TRANSIENT LEAKAGE FROM A TUNNELLING DISCHARGE FRONT

Question

A stressed insulating film fills 0 < x < d between two plane electrodes. At t = 0 its traps are filled with electrons at uniform density N. They then empty by tunnelling to the electrode at x = 0, with mean release times that grow exponentially with x. Derive the current density J(t) in the external circuit at fixed bias. Evaluate it for a SiO2 capacitor of thickness 10 nm after removal of the gate bias.

Premises and conventions

P1. The electrodes are ideal conductors, the film has uniform permittivity ε, and all quantities depend on x and t alone. The potential at x = 0 minus that at x = d is U, which is constant for t > 0. Removal of the gate bias is the case U = 0.

P2. Each trap holds one electron of charge −q at t = 0, with q > 0. A trapped electron at depth x is released with constant probability 1/τ(x) per unit time, independently of the others, where
   τ(x) = t0 exp(2kx).
Here k is the decay constant of the tunnelling amplitude, so the probability decays with 2k. Both k and t0 are the same for all traps and constant in time.

P3. A released electron reaches x = 0 without delay and is not retrapped. No other current flows in the film, and no charge crosses the interface at x = d.

P4. J is positive when conventional current runs through the external circuit from the electrode at x = d to the electrode at x = 0. ln is the natural logarithm and γ is Euler's constant.

Step 1. Occupied traps

By P2 the density n(x,t) of trapped electrons obeys ∂n/∂t = −n/τ(x) with n(x,0) = N. Hence
   n(x,t) = N exp(−t/τ(x)).

Step 2. External current at fixed bias

Let the charge density be ρ = ρ_f(x) − q n(x,t), where ρ_f is any charge that stays constant in time. Gauss's law, ε ∂E/∂x = ρ, gives
   E(x) = E(d) − (1/ε) ∫ₓᵈ ρ(x′) dx′.
Integrate over the film. The left side gives U. In the double integral, a charge at x′ is counted for every x between 0 and x′, which supplies the weight x′:
   U = d E(d) − (1/ε) ∫₀ᵈ x ρ dx.
The surface charge on the electrode at x = d is σ_d = −εE(d), because the normal pointing into the film is −x. Therefore
   σ_d = −εU/d − (1/d) ∫₀ᵈ x ρ_f dx + (q/d) ∫₀ᵈ x n dx.
The first two terms are constant. By P3, σ_d can change through the external wire alone, so J = −dσ_d/dt:
   J(t) = (q/d) ∫₀ᵈ x (−∂n/∂t) dx.   (1)
An electron released at depth x thus drives the charge qx/d, not q, through the external circuit. This is the displacement factor.

Step 3. Change of variable

Inserting Step 1 into (1) gives
   J(t) = (qN/d) ∫₀ᵈ (x/τ) exp(−t/τ) dx.   (2)
Set u = t/τ(x) = (t/t0) exp(−2kx) and L = ln(t/t0). Then
   x = (L − ln u)/(2k),   dx = −du/(2ku),   1/τ = u/t.
The limits x = 0 and x = d become
   a = t/t0   and   b = t/τ_d,   with τ_d = t0 exp(2kd).
The minus sign in dx reverses the limits, and the factors u cancel:
   J(t) = [qN/(4k²d t)] F,   F = ∫ᵇᵃ (L − ln u) exp(−u) du,   (3)
where the integral runs from b up to a.

Step 4. The integral in closed form

Define E₁(z) = ∫ exp(−s)/s ds, taken from z to ∞. Since dE₁/du = −exp(−u)/u, differentiation confirms that
   −exp(−u) ln u − E₁(u) is an antiderivative of exp(−u) ln u.
Hence
   F = L[exp(−b) − exp(−a)] + exp(−a) ln a + E₁(a) − exp(−b) ln b − E₁(b).
With ln a = L and ln b = L − 2kd, the terms in L cancel:
   F = 2kd exp(−b) + E₁(a) − E₁(b).   (4)
Equations (3) and (4) hold for every t > 0 under P1 to P4.

Step 5. The time window t0 ≪ t ≪ τ_d

Use the identity
   E₁(b) = −γ − ln b + G(b),   G(b) = ∫₀ᵇ [1 − exp(−s)]/s ds.
Substitution in (4), again with ln b = L − 2kd, gives
   F = L + γ + E₁(a) − 2kd[1 − exp(−b)] − G(b).   (5)
The last three terms are bounded as follows.
   • 0 < E₁(a) < exp(−a)/a < t0/t, because 1/s < 1/a inside the integral.
   • 0 < 2kd[1 − exp(−b)] + G(b) < (1 + 2kd) t/τ_d, because 1 − exp(−s) < s for s > 0.
When both bounds are small compared with L + γ, these terms can be dropped:

   J(t) = qN [ln(t/t0) + γ]/(4k²d t).   (6)

Step 6. Reading as a moving front

Define the front depth x_f as the thickness of a fully emptied layer that holds as many empty traps as the film:
   x_f(t) = ∫₀ᵈ [1 − exp(−t/τ)] dx.
The same change of variable gives
   x_f = (1/2k) ∫ᵇᵃ [1 − exp(−u)]/u du = [G(a) − G(b)]/(2k).
The identity of Step 5 gives G(a) = L + γ + E₁(a). In the same time window, therefore,
   x_f = [ln(t/t0) + γ]/(2k).   (7)
Its speed is
   dx_f/dt = ∫₀ᵈ (1/τ) exp(−t/τ) dx = [exp(−b) − exp(−a)]/(2kt),
which becomes 1/(2kt) in the window. Equation (6) is then
   J = qN (x_f/d)(dx_f/dt).   (8)
The factor 1/t comes from the speed of the front, and the logarithm comes from its depth through the displacement factor x_f/d.

If each trap emptied at the definite time τ(x) instead of at a random time with that mean, the front would be sharp and lie at L/(2k). Equation (8) would then give qN ln(t/t0)/(4k²d t). The exponential distribution of release times adds γ to the logarithm.

Step 7. Slope and collected charge

The logarithmic derivative of (6) is
   d ln J/d ln t = −1 + 1/[ln(t/t0) + γ].   (9)
For L + γ > 0 the current therefore falls more slowly than 1/t. Since J = (qN/2d) d(x_f²)/dt by (8), the charge per area that passes through the circuit between t₁ and t₂ is
   Q₁₂ = qN [x_f(t₂)² − x_f(t₁)²]/(2d).   (10)

Numerical illustration

The SiO2 capacitor has d = 10 nm and U = 0 after removal of the gate bias. The model parameters are assumed: N = 10¹⁸ cm⁻³, k = 5 nm⁻¹ and t0 = 10⁻¹³ s. The current is evaluated at t₁ = 1 s and t₂ = 100 s.

Check of the window. Between these times the first bound of Step 5 is largest at t₁, where it is 1.00 × 10⁻¹³. The second is largest at t₂, where it is 3.76 × 10⁻²⁷. Both are far below L + γ, which is 30.5 at t₁ and 35.1 at t₂, so (6) applies.

Front depth from (7):
   x_f(t₁) = 30.5 / (2 × 5 nm⁻¹) = 3.05 nm
   x_f(t₂) = 35.1 / (2 × 5 nm⁻¹) = 3.51 nm

Current density from (6):
   J(t₁) = 4.89 × 10⁻¹⁰ A/cm²
   J(t₂) = 5.63 × 10⁻¹² A/cm²

The time grows by a factor of 100, while the current falls by a factor of 86.9. The difference is the growth of the logarithmic displacement factor. The term γ supplies 1.9 percent of the current at t₁.

Charge from (10):
   Q₁₂ = 2.42 × 10⁻⁹ C/cm²

These values belong to the model with the assumed N, k and t0. In it, the transient at t₁ is a current density of 4.89 × 10⁻¹⁰ A/cm², driven by a discharge front 3.05 nm from the collecting electrode.

How far does the discharge front move between t₁ and t₂, and does it keep its shape? The plot shows the occupied fraction n/N from Step 1 against depth at t₁ = 1 s and t₂ = 100 s, for k = 5 nm⁻¹ and t0 = 10⁻¹³ s, with vertical lines at the front depths from (7). The profile moves 0.46 nm deeper into the film without changing its shape.

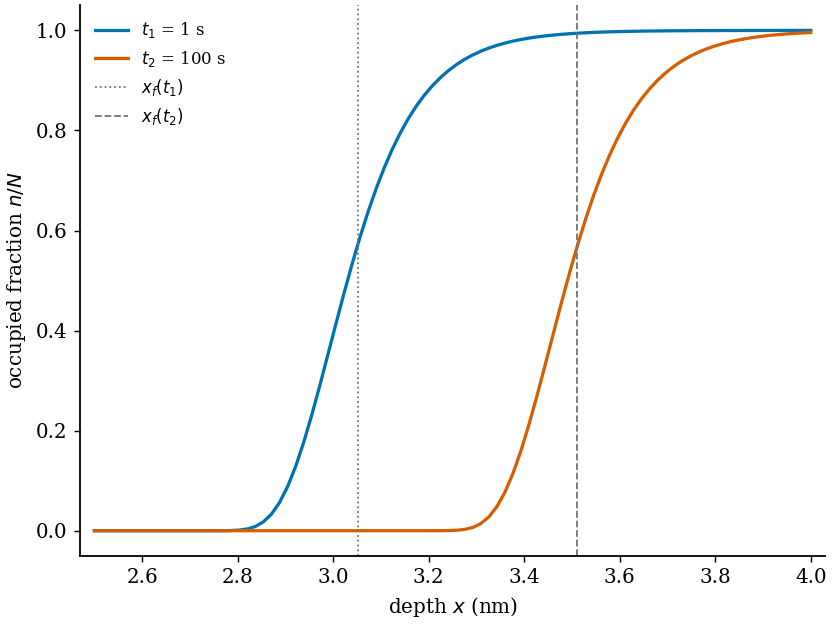

